# Solution key: platinum in NiSi and the nucleation of NiSi₂

**Problem.** A film of Ni₁₋ₓPtₓSi lies on silicon at 800 °C. Platinum occupies a fraction $x$ = 0.10 of the metal sites, that is, 10 atomic percent counted on the metal atoms. The disilicide forms by

$$\mathrm{NiSi}+\mathrm{Si}\rightarrow\mathrm{NiSi_2}.$$

If the disilicide takes up no platinum, the driving force per mole of Ni falls from $g_0$ to $g_0+RT\ln(1-x)$, and the nucleation barrier is multiplied by $[1+RT\ln(1-x)/g_0]^{-2}$. Find where the exclusion of platinum enters, derive the first correction when it is dropped, and evaluate it.

**Data and conventions.** A driving force is the Gibbs energy released, so $g_0>0$ means that pure NiSi and Si lower their Gibbs energy by reacting. The model uses an assumed $g_0$ = 3 kJ/mol. A second parameter $w$ is the Gibbs energy cost, per mole of Pt, of the reaction PtSi + Si → PtSi₂, with PtSi in the structure of the monosilicide solution and PtSi₂ in that of NiSi₂. Its assumed value is $w$ = 20 kJ/mol. Both parameters refer to the stated temperature, and the numerical results belong to this model.

**Premises kept throughout.**

- Ni and Pt mix ideally on the metal sites of each silicide.
- Silicon is pure and takes part at its standard chemical potential.
- The nucleus is so small that the film keeps its composition $x$.
- The interface energy $\gamma$ and the disilicide volume $V$ per mole of metal do not depend on the platinum content.
- Elastic energy is left out.

## (a) The driving force without platinum in the product (3 marks)

For $n_\mathrm{Ni}$ moles of NiSi mixed with $n_\mathrm{Pt}$ moles of PtSi, the ideal Gibbs energy of mixing is

$$G_\mathrm{mix}=RT\left[n_\mathrm{Ni}\ln\frac{n_\mathrm{Ni}}{n_\mathrm{Ni}+n_\mathrm{Pt}}+n_\mathrm{Pt}\ln\frac{n_\mathrm{Pt}}{n_\mathrm{Ni}+n_\mathrm{Pt}}\right].$$

Differentiation with respect to each amount gives the chemical potentials

$$\mu_\mathrm{NiSi}=\mu^\circ_\mathrm{NiSi}+RT\ln(1-x),\qquad \mu_\mathrm{PtSi}=\mu^\circ_\mathrm{PtSi}+RT\ln x .$$

A nucleus of pure NiSi₂ consumes NiSi at the first of these potentials. Its driving force is therefore

$$D_0=\mu_\mathrm{NiSi}+\mu^\circ_\mathrm{Si}-\mu^\circ_\mathrm{NiSi_2}=g_0+RT\ln(1-x).$$

**The assumption enters in the last term.** The product is given the potential $\mu^\circ_\mathrm{NiSi_2}$ of the pure compound. The reactant carries a mixing term and the product carries none.

## (b) The driving force with platinum in the product (4 marks)

Let the nucleus be Ni₁₋ᵧPtᵧSi₂, where $y$ is the platinum fraction of its metal sites. One mole of metal in the nucleus has the Gibbs energy

$$(1-y)\mu^\circ_\mathrm{NiSi_2}+y\mu^\circ_\mathrm{PtSi_2}+RT[(1-y)\ln(1-y)+y\ln y].$$

It is made from $1-y$ moles of NiSi, $y$ moles of PtSi and one mole of Si. Subtract the Gibbs energy of the product from that of the reactants, and use

$$g_0=\mu^\circ_\mathrm{NiSi}+\mu^\circ_\mathrm{Si}-\mu^\circ_\mathrm{NiSi_2},\qquad w=\mu^\circ_\mathrm{PtSi_2}-\mu^\circ_\mathrm{PtSi}-\mu^\circ_\mathrm{Si}.$$

The driving force per mole of metal is then

$$D(y)=(1-y)g_0-yw+RT\left[(1-y)\ln\frac{1-x}{1-y}+y\ln\frac{x}{y}\right].$$

At $y=0$ this returns $D_0$. The first two derivatives are

$$D'(y)=-(g_0+w)+RT\left[\ln\frac{x}{y}-\ln\frac{1-x}{1-y}\right],\qquad D''(y)=-\frac{RT}{y(1-y)}.$$

As $y\to0$, the term $\ln(x/y)$ grows without bound. Hence $D'(y)\to+\infty$ for any finite $w$, and a nucleus free of platinum does not have the largest driving force. Since $D''<0$ for $0<y<1$, there is one maximum.

## (c) The composition of the critical nucleus (3 marks)

A spherical nucleus of radius $r$ and composition $y$ requires the work

$$W(r,y)=4\pi r^2\gamma-\frac{4\pi r^3}{3V}D(y).$$

At fixed $r$, the work is smallest where $D(y)$ is largest. The easiest path over the barrier thus passes through the composition $y^*$ with $D'(y^*)=0$:

$$\frac{y^*}{1-y^*}=\frac{x}{1-x}\,\kappa,\qquad \kappa=\exp\left(-\frac{g_0+w}{RT}\right).$$

The number $\kappa$ is the partition ratio of platinum between the disilicide and the monosilicide, each content being expressed as Pt/Ni.

To evaluate $D(y^*)$, write $D(y)$ as

$$D(y)=g_0+RT\ln\frac{1-x}{1-y}+y\,D'(y).$$

The last term vanishes at $y^*$. With $1/(1-y^*)=1+x\kappa/(1-x)$, the driving force becomes

$$D^*=g_0+RT\ln\frac{1-x}{1-y^*}=g_0+RT\ln[1-x(1-\kappa)].$$

Two limits check this result:

- For $\kappa\to0$ the disilicide excludes platinum, and $D^*\to g_0+RT\ln(1-x)$.
- For $\kappa=1$ the two silicides have the same platinum fraction, $y^*=x$, and $D^*=g_0$. The mixing terms cancel and the stabilisation is gone.

Within this model, the stabilisation thus comes from the unequal distribution of platinum. It requires $\kappa<1$, which means $w>-g_0$.

## (d) The first correction (4 marks)

The gain in driving force over part (a) is

$$\delta=D^*-D_0=-RT\ln(1-y^*)=RT\ln\left(1+\frac{x\kappa}{1-x}\right).$$

To first order in $\kappa$,

$$\boxed{\;\delta\simeq RT\,\frac{x}{1-x}\,\exp\left(-\frac{g_0+w}{RT}\right)\;}$$

The correction is positive, so platinum uptake gives back part of the driving force that dilution of NiSi removed. For small $x$, the closed form in part (c) gives $D^*-g_0\simeq-RTx(1-\kappa)$, compared with $-RTx$ when platinum is excluded. To leading order in $x$, the fraction of the lowering that is lost is therefore $\kappa$ itself.

For the barrier, set $\partial W/\partial r=0$ at $y=y^*$. With $D^*>0$ this gives

$$r^*=\frac{2\gamma V}{D^*},\qquad W^*=\frac{16\pi\gamma^3V^2}{3D^{*2}}.$$

Relative to pure NiSi, for which the driving force is $g_0$, the barrier is multiplied by

$$B=\left(\frac{D^*}{g_0}\right)^{-2}=B_0\left(1+\frac{\delta}{D_0}\right)^{-2},\qquad B_0=\left[1+\frac{RT\ln(1-x)}{g_0}\right]^{-2}.$$

The first correction to this factor is

$$\boxed{\;B\simeq B_0\left(1-\frac{2\delta}{D_0}\right)\;}$$

The denominator is the reduced driving force $D_0$, not $g_0$. The same $\delta$ therefore has a larger relative effect on the barrier when dilution has already brought $D_0$ closer to zero.

A nucleus on an interface whose area and volume terms both carry the same constant shape factor has the same ratio $B$, because the factor cancels.

## (e) Size of the correction in the setting (4 marks)

The temperature is $T$ = 1073.15 K, so $RT$ = 8.92 kJ/mol.

**Platinum excluded from the disilicide.** The mixing term is $RT\ln(1-x)$ = −0.940 kJ/mol. The driving force is $D_0$ = 2.06 kJ/mol, which is positive as required, and the barrier factor is $B_0$ = 2.12.

**Platinum admitted.** The steps are:

1. The partition ratio is $\kappa$ = 0.0759.
2. The nucleus has platinum on 0.837 percent of its metal sites.
3. The first-order formula gives $\delta$ = 0.0753 kJ/mol; the full logarithm gives 0.0750 kJ/mol.
4. The driving force rises to $D^*$ = 2.13 kJ/mol.
5. The barrier factor falls to $B$ = 1.97; the first-order formula gives 1.97.

Platinum uptake thus gives back 7.98 percent of the lowering of the driving force, and reduces the barrier by 6.90 percent relative to the result with platinum excluded.

The exponential makes the correction depend strongly on $w$. The table repeats the calculation, with the full logarithm, for two further assumed values.

| Assumed $w$ (kJ/mol) | $\kappa$ | Pt on metal sites of nucleus (percent) | $\delta$ (kJ/mol) | $B$ | Reduction of barrier (percent) |
|---:|---:|---:|---:|---:|---:|
| 10 | 0.233 | 2.52 | 0.228 | 1.72 | 18.9 |
| 20 | 0.0759 | 0.837 | 0.0750 | 1.97 | 6.90 |
| 40 | 0.00807 | 0.0896 | 0.00800 | 2.10 | 0.772 |

## (f) When may the platinum in NiSi₂ be neglected? (2 marks)

Let the permitted relative reduction of the barrier be $\varepsilon$ = 0.01. The condition $(1+\delta/D_0)^{-2}\ge1-\varepsilon$ gives

$$\delta\le\delta_\varepsilon=D_0\left[(1-\varepsilon)^{-1/2}-1\right].$$

Since $\delta=-RT\ln(1-y^*)$, the permitted platinum fraction in the nucleus is

$$y^*\le1-\exp(-\delta_\varepsilon/RT).$$

In the setting this is 0.116 percent of the metal sites. Solving the logarithm in part (d) for $w$ gives the equivalent condition

$$w\ge-g_0-RT\ln\left[\frac{1-x}{x}\left(e^{\delta_\varepsilon/RT}-1\right)\right],$$

which is $w\ge$ 37.7 kJ/mol. The assumed $w$ = 20 kJ/mol lies below this bound, so at the chosen tolerance the correction has to be kept.

$w$ is varied in the plot of the barrier factor, with the temperature held at 800 °C, $x$ = 0.10 and $g_0$ = 3 kJ/mol. The full result rises from 1 at $w=-g_0$ towards the value $B_0$ for excluded platinum, and has nearly reached it at the bound marked by the vertical line. The first-order formula follows the full result at large $w$ but falls far below it at small $w$, where the nucleus takes up more platinum.

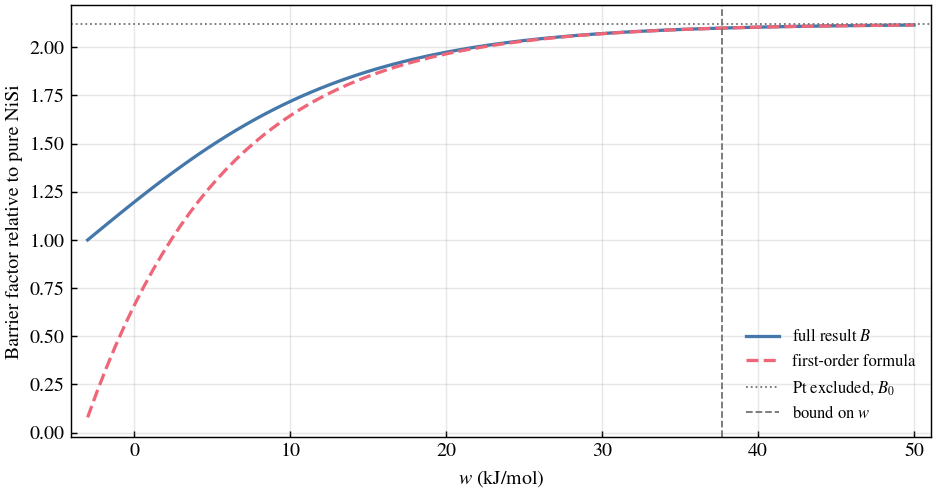

**Final answer.** With platinum admitted to the disilicide, the driving force is $g_0+RT\ln[1-x(1-\kappa)]$. For the model at 800 °C and $x$ = 0.10, the barrier factor changes from 2.12 to 1.97.